# How far the rim of your diamond shell reaches, read from its angular gain

Dear Ines,

When your shell turns about its axis, its vibration pattern lags behind it by a fixed fraction of the turned angle. For the $n=2$ pattern of a uniform hemisphere this fraction, the angular gain, is 0.277. The gain depends on the polar angle $\alpha$ at which the rim was cut, so your turntable readings determine $\alpha$. I derive the relation first and then invert it.

## Premises and conventions

The polycrystalline diamond is treated as a homogeneous, isotropic shell of density $\rho$, uniform thickness $h$ and radius $R\gg h$. The polar angle $\theta$ runs from the supported pole, $\theta=0$, to the free rim, $\theta=\alpha$; a hemisphere has $\alpha=\pi/2$. The azimuth $\phi$ is fixed to the shell. The turned angle $\Theta$, with $\dot\Theta=\Omega$, and the pattern angle $\psi$ count positive in the sense of increasing $\phi$. I take the vibration to be inextensional, as Rayleigh did: the middle surface bends without stretching.

## The mode shape

Write the displacement as $u_\theta=U\cos n\phi$, $u_\phi=V\sin n\phi$, $u_r=W\cos n\phi$. The three membrane strains vanish if

$$U'+W=0,\qquad \frac{nV}{\sin\theta}+U\cot\theta+W=0,\qquad \sin\theta\left(\frac{V}{\sin\theta}\right)'=\frac{nU}{\sin\theta}.$$

Set $p=U/\sin\theta$ and $q=V/\sin\theta$. Eliminating $W$ from the first two equations gives $\sin\theta\,p'=nq$, and the third is $\sin\theta\,q'=np$. With $\tau=\tan(\theta/2)$, for which $\tau'=\tau/\sin\theta$, it follows that $p+q\propto\tau^{n}$ and $p-q\propto\tau^{-n}$. The second solution diverges at the pole and drops out. Up to an amplitude,

$$U=V=\sin\theta\,\tau^n,\qquad W=-(n+\cos\theta)\,\tau^n .$$

For $n\ge2$ the displacement vanishes at the pole, so a point support there does no work.

## Why the pattern lags

A second mode follows from the first by a shift of $\phi$ by $\pi/(2n)$. With amplitudes $a(t)$ and $b(t)$,

$$u_\theta=U(a\cos n\phi+b\sin n\phi),\quad u_\phi=V(a\sin n\phi-b\cos n\phi),\quad u_r=W(a\cos n\phi+b\sin n\phi).$$

In the shell's frame the kinetic energy per mass contains the Coriolis term $\Omega\,(u_s\dot u_\phi-u_\phi\dot u_s)$, where $u_s=u_r\sin\theta+u_\theta\cos\theta$ points away from the axis. Its profile is $W\sin\theta+U\cos\theta=-n\sin\theta\,\tau^n$, and the products of sines and cosines combine to

$$u_s\dot u_\phi-u_\phi\dot u_s=n\sin^2\theta\,\tau^{2n}\,(a\dot b-b\dot a).$$

Integration over the shell gives the Lagrangian

$$L=\tfrac12M(\dot a^2+\dot b^2)+\Omega G(a\dot b-b\dot a)-\tfrac12K(a^2+b^2),$$

$$M=\pi\rho hR^2\int_0^\alpha\left[2\sin^2\theta+(n+\cos\theta)^2\right]\tau^{2n}\sin\theta\,d\theta,\qquad G=2\pi n\rho hR^2\int_0^\alpha\sin^3\theta\,\tau^{2n}\,d\theta .$$

Terms in $\Omega^2$ are contained in $K$: a quadratic form in $a,b$ that is unchanged by every shift of $\phi$ is proportional to $a^2+b^2$.

Put $z=a+ib$ and $\gamma=G/M$. The equations of motion combine to

$$\ddot z+2i\gamma\Omega\dot z+i\gamma\dot\Omega z+\frac KM z=0 .$$

The substitution $z=e^{-i\gamma\Theta}w$ turns this into

$$\ddot w+\left(\frac KM+\gamma^2\Omega^2\right)w=0 .$$

The bracket is real. If the shell is at rest when a standing pattern is started, $w$ therefore stays on one line through the origin of the complex plane, even while the table speeds up or slows down. A pattern $\cos n(\phi-\psi)$ has $z$ on the line of angle $n\psi$, so $\psi$ changes by $-\gamma\Theta/n$. The angular gain is

$$k=\frac{\gamma}{n}=\frac{N}{D},\qquad N=2\int_0^\alpha\sin^3\theta\,\tau^{2n}d\theta,\qquad D=\int_0^\alpha\left[2\sin^2\theta+(n+\cos\theta)^2\right]\tau^{2n}\sin\theta\,d\theta .$$

Density, thickness, radius and stiffness have cancelled. Seen from the laboratory, the pattern turns by $(1-k)\Theta$ in the sense of the table.

## The gain as a function of the rim angle

From here on $n=2$. With $y=1+\cos\theta$ we have $\tau^4=(2-y)^2/y^2$, and both integrands become powers of $y$. Writing now $y=1+\cos\alpha$ for the value at the rim,

$$N=16\ln\frac2y+\frac23y^3-6y^2+24y-\frac{88}3,$$

$$D=20\ln\frac2y+\frac4y+\frac13y^3-5y^2+27y-\frac{116}3 .$$

The hemisphere has $y=1$, hence

$$k_{\rm hemi}=\frac{48\ln2-32}{60\ln2-37},$$

which is 0.27699.

To infer $\alpha$ from $k$ we need a single root. Differentiation with respect to the upper limit gives

$$\frac{dk}{d\alpha}=\frac{N'-kD'}{D},\qquad N'=2\sin^3\alpha\,\tau_\alpha^4,\qquad D'=\left[2\sin^2\alpha+(2+\cos\alpha)^2\right]\sin\alpha\,\tau_\alpha^4,$$

with $\tau_\alpha=\tan(\alpha/2)$. The ratio $N'/D'$ is the gain of a narrow ring at $\alpha$, and $k$ is the mean of these ring gains with weight $D'$. The ring gain grows with $\sin\alpha/(2+\cos\alpha)$, whose derivative $(1+2\cos\alpha)/(2+\cos\alpha)^2$ is positive for $\alpha<2\pi/3$. Up to that angle the outermost ring thus has a larger gain than the mean, $k$ increases with $\alpha$, and each value of $k$ belongs to one rim angle.

How far can the rim be extended before the gain stops growing? The plot shows the gain $k$ of the whole shell and the gain $N'/D'$ of a narrow ring at its rim against $\alpha$, both for $n=2$. The ring gain peaks at $\alpha=2\pi/3$, while $k$ still rises a little beyond that angle, until the two curves meet, and then falls.

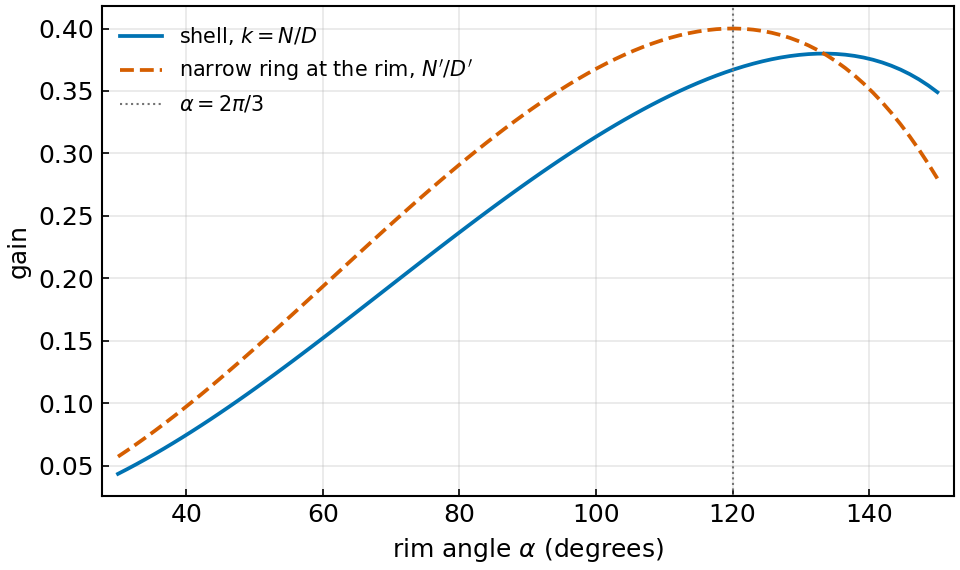

## The readings

These values are made up for the exercise and rounded as your readout would round them. Each run lasts 720 s. The pattern angle repeats after $\pi/2$ and has been followed continuously through each run, so full changes are listed.

| Run | Table angle | Change of pattern angle in the shell |
|---|---|---|
| forward | +3600° | $\psi_+$ = −974.3° |
| backward | −3600° | $\psi_-$ = 981.2° |
| at rest | 0° | $\psi_0$ = 3.3° |

Each change has an independent standard error $\sigma$ = 0.3°, rounding included. The table's angle scale has a relative standard error $\sigma_s$ = 0.0001, common to both turning runs.

Besides the lag I allow a drift of the pattern at a constant rate $d$, the same in all three runs. With $\Theta$ now the size of the table angle and $T$ the duration, the model reads

$$\psi_\pm=\mp k\Theta+dT,\qquad \psi_0=dT .$$

## Gain and drift

The coefficients of $k$ in the three equations are $(-\Theta,\Theta,0)$, those of $d$ are $(T,T,T)$. The two sets are orthogonal, so least squares separates:

$$\hat k=\frac{\psi_--\psi_+}{2\Theta},\qquad \hat d=\frac{\psi_++\psi_-+\psi_0}{3T}.$$

The readings give $\hat k$ = 0.271597 and $\hat d$ = 17.0° per hour.

Three readings and two unknowns leave one check. The combination $c=\psi_++\psi_--2\psi_0$ is zero in the model and has standard error $\sqrt6\,\sigma$. Here $c$ = 0.30° against 0.73°, so the readings are compatible with a constant drift.

For the errors, let the true table angle be $(1+s)\Theta$. Then $\hat k$ estimates $k(1+s)$, and to first order $s$ shifts the inferred gain by the fraction $s$. It cancels from $\hat d$, because the two turns are opposite. Hence

$$\sigma_k^2=\frac{\sigma^2}{2\Theta^2}+\hat k^2\sigma_s^2,\qquad \sigma_d=\frac{\sigma}{\sqrt3\,T}.$$

This gives $\sigma_k$ = 0.000065 and $\sigma_d$ = 0.87° per hour.

## The rim angle

Solving $N/D=\hat k$ for $\alpha$ gives

**$\hat\alpha$ = 88.61°.**

The slope at this point is $dk/d\alpha$ = 0.224 per radian. To first order the error carries through as

$$\sigma_\alpha=\frac{\sigma_k}{dk/d\alpha},$$

which is 0.017°. Solving again with $\hat k\pm\sigma_k$ reproduces this width. The rim thus stops 1.39° short of the equator, which is 84 standard errors. Within the model, your shell is not a full hemisphere.

Two systematic errors can be followed through the same formulas.

**Using one turning run alone.** If you had taken $-\psi_+/\Theta$ as the gain, the drift would have entered:

$$-\frac{\psi_+}{\Theta}=\hat k-\frac{\psi_++\psi_-}{2\Theta}.$$

The inferred rim angle would then have come out 0.24° too small, more than $\sigma_\alpha$. The backward run removes this error.

**Extra mass at the rim.** Suppose a narrow metal line of mass $\lambda$ per length runs around the rim, moves with it and adds no stiffness. With $\mu=\lambda/(\rho hR)$ it changes the gain to

$$k=\frac{N+\mu N'}{D+\mu D'} .$$

The derivative of this expression with respect to $\mu$ at $\mu=0$ is $(N'-kD')/D$, the same as $dk/d\alpha$. To first order, therefore, the gain determines the sum $\alpha+\mu$, with $\mu$ read in radians. For an assumed $\mu$ = 0.005, the true rim angle would lie about 0.29° below $\hat\alpha$. That shift also exceeds $\sigma_\alpha$, and longer turning runs cannot reduce it. If your rim carries metal, weigh the line or measure its cross-section, and subtract $\mu$ from $\hat\alpha$.